# Miller exponent from a power-law ionisation coefficient

**Result.** Let electrons and holes have the same ionisation coefficient $\alpha(E)=A E^n$ with $n>0$. The avalanche multiplication factor of a reverse-biased junction is then

$$M=\frac{1}{1-(V/BV)^m},\qquad 0<V<BV,$$

with

- $m=(n+1)/2$ for an abrupt junction whose depletion layer ends inside the uniformly doped regions (non-punch-through);
- $m=n$ for a layer of fixed width with a uniform field.

For $n\ge 1$, a uniformly doped layer that is depleted through its full width has a multiplication factor between these two at equal $V/BV$.

**Conventions.** $E$ is the magnitude of the field, $q$ the elementary charge and $\varepsilon$ the static permittivity. $V$ is the total potential drop across the depletion layer, that is, the applied reverse voltage plus the built-in potential. $BV$ is the value of $V$ at breakdown, and $v=V/BV$. The coefficient $\alpha$ is the mean number of pairs that one carrier creates per unit length of drift. To keep units simple it is written

$$\alpha(E)=\alpha_r\left(\frac{E}{E_r}\right)^n,\qquad A=\frac{\alpha_r}{E_r^{\,n}},$$

where $\alpha_r$ is the coefficient at the reference field $E_r$.

**Premises.** The diode is one-dimensional and in steady state. The coefficient depends on the local field. Carriers do not recombine inside the depletion layer, and their charge is left out of the field, which follows from the doping and $V$.

## Problem 1. Multiplication and the ionisation integral

The depletion layer extends from $x=0$ on the p side to $x=W$ on the n side. Electrons enter at $x=0$ with current density $J_n(0)$, holes enter at $x=W$ with $J_p(W)$, and a source other than impact ionisation creates $G(x)$ pairs per volume and time. Show that the total current density is

$$J=M J_0,\qquad M=\frac{1}{1-I},\qquad I=\int_0^W\alpha\,dx<1,$$

with the seed current density $J_0=J_n(0)+J_p(W)+q\int_0^W G\,dx$.

### Solution

Under reverse bias the field points from the n side to the p side. Electrons drift towards $+x$ and holes towards $-x$, so both carry current towards $-x$. Let $J_n$ and $J_p$ be the magnitudes of these currents.

Each created pair adds one electron to the flow towards $+x$ and one hole to the flow towards $-x$. With equal coefficients the balances are

$$\frac{dJ_n}{dx}=\alpha(J_n+J_p)+qG,\qquad -\frac{dJ_p}{dx}=\alpha(J_n+J_p)+qG.$$

Subtracting the second balance from the first gives $d(J_n+J_p)/dx=0$. The total $J=J_n+J_p$ is therefore the same at every $x$, and the first balance becomes

$$\frac{dJ_n}{dx}=\alpha J+qG.$$

Integration from $0$ to $W$ gives

$$J_n(W)-J_n(0)=J\,I+q\int_0^W G\,dx.$$

At the n-side edge $J_n(W)=J-J_p(W)$. Inserting this and collecting the terms in $J$ yields

$$J(1-I)=J_n(0)+J_p(W)+q\int_0^W G\,dx=J_0,$$

which is the stated result. The three kinds of seed enter as a sum, so $M$ does not depend on which of them starts the avalanche. For a nonzero seed, $J$ grows without bound as $I\to1$. This defines breakdown:

$$I(BV)=1.$$

The voltage dependence of $M$ is thus the voltage dependence of $I$. If $I$ is proportional to $V^m$, the condition $I(BV)=1$ fixes the prefactor, and $I=(V/BV)^m$.

## Problem 2. The ionisation integral of an abrupt junction

A junction has uniform acceptor density $N_A$ on the p side and uniform donor density $N_D$ on the n side. Both sides are fully depleted up to edges at which the field vanishes, and both edges lie inside the doped regions. Define $N$ by $1/N=1/N_A+1/N_D$. Show that the peak field $E_m$ and the width $W$ obey

$$E_m=\sqrt{\frac{2qNV}{\varepsilon}},\qquad W=\sqrt{\frac{2\varepsilon V}{qN}},$$

and that

$$I=\frac{\alpha_r W}{n+1}\left(\frac{E_m}{E_r}\right)^n.$$

### Solution

By Gauss's law the field rises with slope $qN_A/\varepsilon$ across the depleted p side, of width $x_p$, and falls with slope $qN_D/\varepsilon$ across the depleted n side, of width $x_n$. Both sides share the peak value at the metallurgical junction:

$$E_m=\frac{qN_A x_p}{\varepsilon}=\frac{qN_D x_n}{\varepsilon}.$$

The total width is then

$$W=x_p+x_n=\frac{\varepsilon E_m}{q}\left(\frac1{N_A}+\frac1{N_D}\right)=\frac{\varepsilon E_m}{qN}.$$

The potential drop is the area of the field triangle,

$$V=\frac{E_mW}{2}=\frac{\varepsilon E_m^2}{2qN}.$$

Solving for $E_m$ gives the first formula, and $W=\varepsilon E_m/(qN)$ gives the second.

For the ionisation integral, let $s$ be the distance from the depletion edge on one side. On the p side the field is $E_m s/x_p$, so

$$\int_0^{x_p}\alpha_r\left(\frac{E_m s}{E_r x_p}\right)^n ds=\frac{\alpha_r x_p}{n+1}\left(\frac{E_m}{E_r}\right)^n.$$

The n side gives the same expression with $x_n$ in place of $x_p$. Since $x_p+x_n=W$, the sum is the stated $I$. Relative to a layer of the same width with the field $E_m$ throughout, the triangular profile reduces the integral by the factor $1/(n+1)$.

## Problem 3. Exponent and breakdown voltage without punch-through

For the junction of Problem 2, show that

$$M=\frac1{1-(V/BV)^{(n+1)/2}},$$

and that the peak field $E_B$ at breakdown and the breakdown voltage are

$$E_B=E_r\left[\frac{(n+1)qN}{\varepsilon\alpha_rE_r}\right]^{1/(n+1)},\qquad BV=\frac{\varepsilon E_B^2}{2qN}.$$

### Solution

In the integral of Problem 2 the factor $E_m^n$ is proportional to $V^{n/2}$ and the factor $W$ is proportional to $V^{1/2}$. Written out,

$$I=\frac{\alpha_r}{(n+1)E_r^{\,n}}\left(\frac{2qNV}{\varepsilon}\right)^{n/2}\left(\frac{2\varepsilon V}{qN}\right)^{1/2}\propto V^{(n+1)/2}.$$

By the last step of Problem 1, $I=(V/BV)^{(n+1)/2}$, which proves the formula for $M$.

The exponent has two sources. The rising field contributes $n/2$, because the peak field grows as the square root of the voltage. The widening layer contributes $1/2$, because carriers cross a longer path.

For the breakdown field, replace $W$ by $\varepsilon E_m/(qN)$:

$$I=\frac{\varepsilon\alpha_rE_r}{(n+1)qN}\left(\frac{E_m}{E_r}\right)^{n+1}.$$

Setting $I=1$ and $E_m=E_B$ gives the stated $E_B$. The relation $V=\varepsilon E_m^2/(2qN)$ then gives $BV$.

## Problem 4. The fixed-width layer with a uniform field

A layer of width $d$ without space charge lies between two heavily doped regions whose depletion widths are set to zero. Show that

$$M=\frac1{1-(V/BV)^n},\qquad BV=E_r d\,(\alpha_r d)^{-1/n}.$$

### Solution

Without space charge the field is uniform and equals $V/d$. The ionisation integral is

$$I=\alpha_r d\left(\frac{V}{E_r d}\right)^n.$$

The width is fixed, so the voltage enters through the field alone and $I\propto V^n$. Problem 1 then gives $m=n$. Setting $I=1$ gives $BV/(E_rd)=(\alpha_rd)^{-1/n}$, which is the stated breakdown voltage.

The difference between the two exponents is

$$n-\frac{n+1}{2}=\frac{n-1}{2}.$$

For $n>1$ the uniform-field layer therefore has the larger exponent and, at equal $v$ between 0 and 1, the smaller $M$.

## Problem 5. The punch-through layer lies between the two cases

A layer of width $d$ with uniform donor density $N_D$ lies between a p$^+$ and an n$^+$ region whose depletion widths are set to zero. Let $\Delta=qN_Dd/\varepsilon$. For $V>V_{PT}=\Delta d/2$ the whole layer is depleted. Let $r=E_1/E_m$ be the ratio of the lowest to the highest field in it. Show that the local exponent is

$$\mu\equiv\frac{d\ln I}{d\ln V}=\frac{n+1}{2}\,\frac{(1+r)(1-r^n)}{1-r^{n+1}},$$

and that for $n\ge1$ and $0<v<1$

$$\frac1{1-v^n}\le M\le\frac1{1-v^{(n+1)/2}}.$$

### Solution

**Local exponent.** The field falls linearly from $E_m$ to $E_1=E_m-\Delta$, and its mean is $V/d$. Hence

$$E_m=\frac Vd+\frac\Delta2,\qquad E_1=\frac Vd-\frac\Delta2.$$

At $V=V_{PT}$ the lower field $E_1$ is zero, which confirms the stated punch-through voltage. Changing the integration variable from position to field, with $dx=(d/\Delta)\,dE$ in magnitude, gives

$$I=\frac{\alpha_r d}{(n+1)\Delta E_r^{\,n}}\left(E_m^{n+1}-E_1^{n+1}\right).$$

Both fields change with voltage at the rate $1/d$, so

$$\frac{dI}{dV}=\frac{\alpha_r}{\Delta E_r^{\,n}}\left(E_m^n-E_1^n\right).$$

Multiplying by $V=d(E_m+E_1)/2$ and dividing by $I$ gives

$$\mu=\frac{n+1}{2}\,\frac{(E_m+E_1)(E_m^n-E_1^n)}{E_m^{n+1}-E_1^{n+1}}.$$

Division of numerator and denominator by $E_m^{n+1}$ produces the stated form. At $r=0$ it equals $(n+1)/2$. As $r\to1$, the quotient $(1-r^n)/(1-r^{n+1})$ tends to $n/(n+1)$, so $\mu\to n$.

**Lower bound on the exponent.** The inequality $\mu\ge(n+1)/2$ is equivalent to

$$(1+r)(1-r^n)-(1-r^{n+1})=r-r^n\ge0,$$

which holds for $n\ge1$ and $0\le r<1$.

**Upper bound on the exponent.** The inequality $\mu\le n$ is equivalent to $f(r)\ge0$ with

$$f(r)=(n-1)-(n+1)r+(n+1)r^n-(n-1)r^{n+1}.$$

Here $f(1)=0$ and

$$f'(r)=(n+1)\,[g(r)-1],\qquad g(r)=nr^{n-1}-(n-1)r^n.$$

The derivative $g'(r)=n(n-1)r^{n-2}(1-r)$ is not negative for $0<r<1$, and $g(1)=1$. Hence $g\le1$ and $f'\le0$. The function $f$ does not increase on its way to $f(1)=0$, so $f\ge0$.

**Bounds on $M$.** Below $V_{PT}$ the field is triangular and $\mu=(n+1)/2$ by Problem 3. Thus $(n+1)/2\le\mu\le n$ at every voltage. Since $I(BV)=1$,

$$\ln I(V)=-\int_V^{BV}\mu\,\frac{dV'}{V'},$$

and the bounds on $\mu$ give $v^n\le I\le v^{(n+1)/2}$. Inserting this into $M=1/(1-I)$ proves the claim.

## Problem 6. Behaviour close to breakdown

Let $M=1/(1-v^m)$ with $m\ge1$ and $0<v<1$. Show that

$$\frac{1}{m(1-v)}\le M\le\frac{1}{m\,v^{m-1}(1-v)},\qquad \frac{d\ln M}{d\ln V}=m(M-1).$$

Find the voltage ratio at which a prescribed $M$ is reached, and the limit of the ratio between the multiplication factors of Problems 3 and 4 as $v\to1$, for $n\ge1$.

### Solution

Write the denominator of $M$ as an integral:

$$1-v^m=\int_v^1 m\,t^{m-1}\,dt.$$

For $m\ge1$ the integrand lies between $m v^{m-1}$ and $m$, and the interval has length $1-v$. Therefore

$$m v^{m-1}(1-v)\le1-v^m\le m(1-v).$$

Taking reciprocals gives the two bounds. As $v\to1$ they meet, so $M(1-v)\to1/m$.

Differentiation of $\ln M=-\ln(1-v^m)$ gives

$$\frac{d\ln M}{d\ln V}=\frac{m v^m}{1-v^m}=m(M-1),$$

because $v^m/(1-v^m)=M-1$. Solving $M=1/(1-v^m)$ for the voltage ratio gives

$$v=\left(1-\frac1M\right)^{1/m}.$$

At equal $v$, the multiplication factor with $m=(n+1)/2$ divided by the one with $m=n$ tends to the inverse ratio of the exponents:

$$\frac{M_{(n+1)/2}}{M_n}\to\frac{n}{(n+1)/2}=\frac{2n}{n+1}.$$

## Problem 7. GaN p–n diode at 95 percent of breakdown

A model GaN diode at 300 K has its field along the c axis. Its n layer has a donor density of 10¹⁶ cm$^{-3}$ and a thickness of 20 µm. The depletion width of the p$^+$ side is set to zero, so $N=N_D$. The relative permittivity along c is 10.4 (compiled value, Ioffe Institute). The ionisation law has the assumed parameters $n=$ 7, $\alpha_r=$ 10⁴ cm$^{-1}$ and $E_r=$ 3 × 10⁶ V/cm.

Find $BV$, verify that the layer is not punched through, and find $M$ at $v=$ 0.95. Compare with two layers of width $d=$ 10 µm that have the same ionisation law: one without space charge, and one with the donor density and permittivity given above.

### Solution

**Non-punch-through diode.** Problem 3 gives a peak field at breakdown of 2.73 × 10⁶ V/cm and

$BV=$ 2130 V.

The depletion width at breakdown is $\varepsilon E_B/(qN_D)=$ 15.7 µm. This is less than the layer thickness, so the formula for the triangular field applies up to breakdown. The exponent is $m=(n+1)/2=$ 4. At $v=$ 0.95 the junction potential is 2030 V, the ionisation integral is $v^m=$ 0.815, and

$M=1/(1-v^m)=$ 5.39.

**Uniform-field layer.** Problem 4 gives $BV=$ 2160 V. With $m=n$ the ionisation integral is 0.698, and $M=$ 3.31.

**Punch-through layer.** Put $e=E_m/E_r$ and $\sigma=\Delta/E_r=$ 0.580. Setting $I=1$ in Problem 5 gives

$$e^{n+1}-(e-\sigma)^{n+1}=\frac{(n+1)\sigma}{\alpha_r d}.$$

Its root is $e=$ 0.909, and $BV=E_rd(e-\sigma/2)=$ 1860 V. At $v=$ 0.95 the layer is still fully depleted, since $V_{PT}=$ 870 V. There $E_m/E_r=vBV/(E_rd)+\sigma/2=$ 0.878. The integral of Problem 5 is then $I=$ 0.758, and $M=$ 4.13.

The table also lists the effective exponent $\ln(1-1/M)/\ln v$, which is the $m$ that reproduces $M$ at this one voltage ratio.

| Model structure | $BV$ (V) | Effective exponent | $M$ |
|---|---:|---:|---:|
| Non-punch-through junction | 2130 | 4 | 5.39 |
| Punch-through layer | 1860 | 5.40 | 4.13 |
| Uniform-field layer | 2160 | 7 | 3.31 |

The punch-through value lies between the other two, as Problem 5 requires. Using $m=n$ for the non-punch-through diode would give 3.31 in place of 5.39 and so understate its multiplication.

The voltage ratio $v=V/BV$, taken relative to each structure's own breakdown voltage, is the horizontal axis of the figure, which shows $M$ for the three structures. The ionisation law with $n=$ 7, the donor density of 10¹⁶ cm$^{-3}$ in the two doped structures and the width $d=$ 10 µm of the two fully depleted layers are held fixed. All three curves rise steeply towards breakdown, and the punch-through curve stays between the other two over the whole range shown.

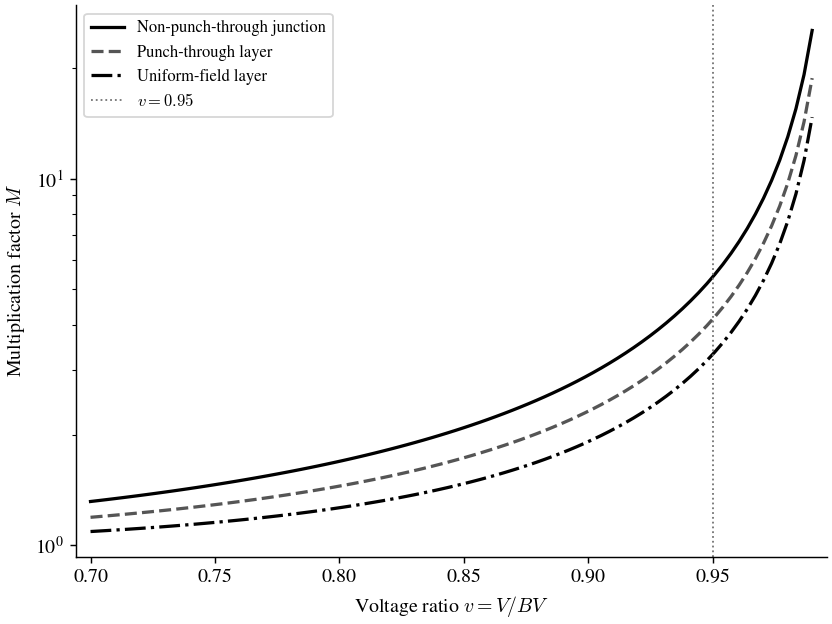

**Sensitivity and voltage margin.** By Problem 6 the logarithmic slope $d\ln M/d\ln V$ of the non-punch-through diode at this point is 17.6. A multiplication factor of 10 is reached at $v=$ 0.974. With the exponent of the uniform-field layer the same factor is reached at $v=$ 0.985, closer to breakdown.

The breakdown voltages depend on the assumed $\alpha_r$, $E_r$ and $n$. At a prescribed $v$, the multiplication factors of the non-punch-through junction and of the uniform-field layer depend on $n$ alone. All these results belong to the model diode with the assumed ionisation law.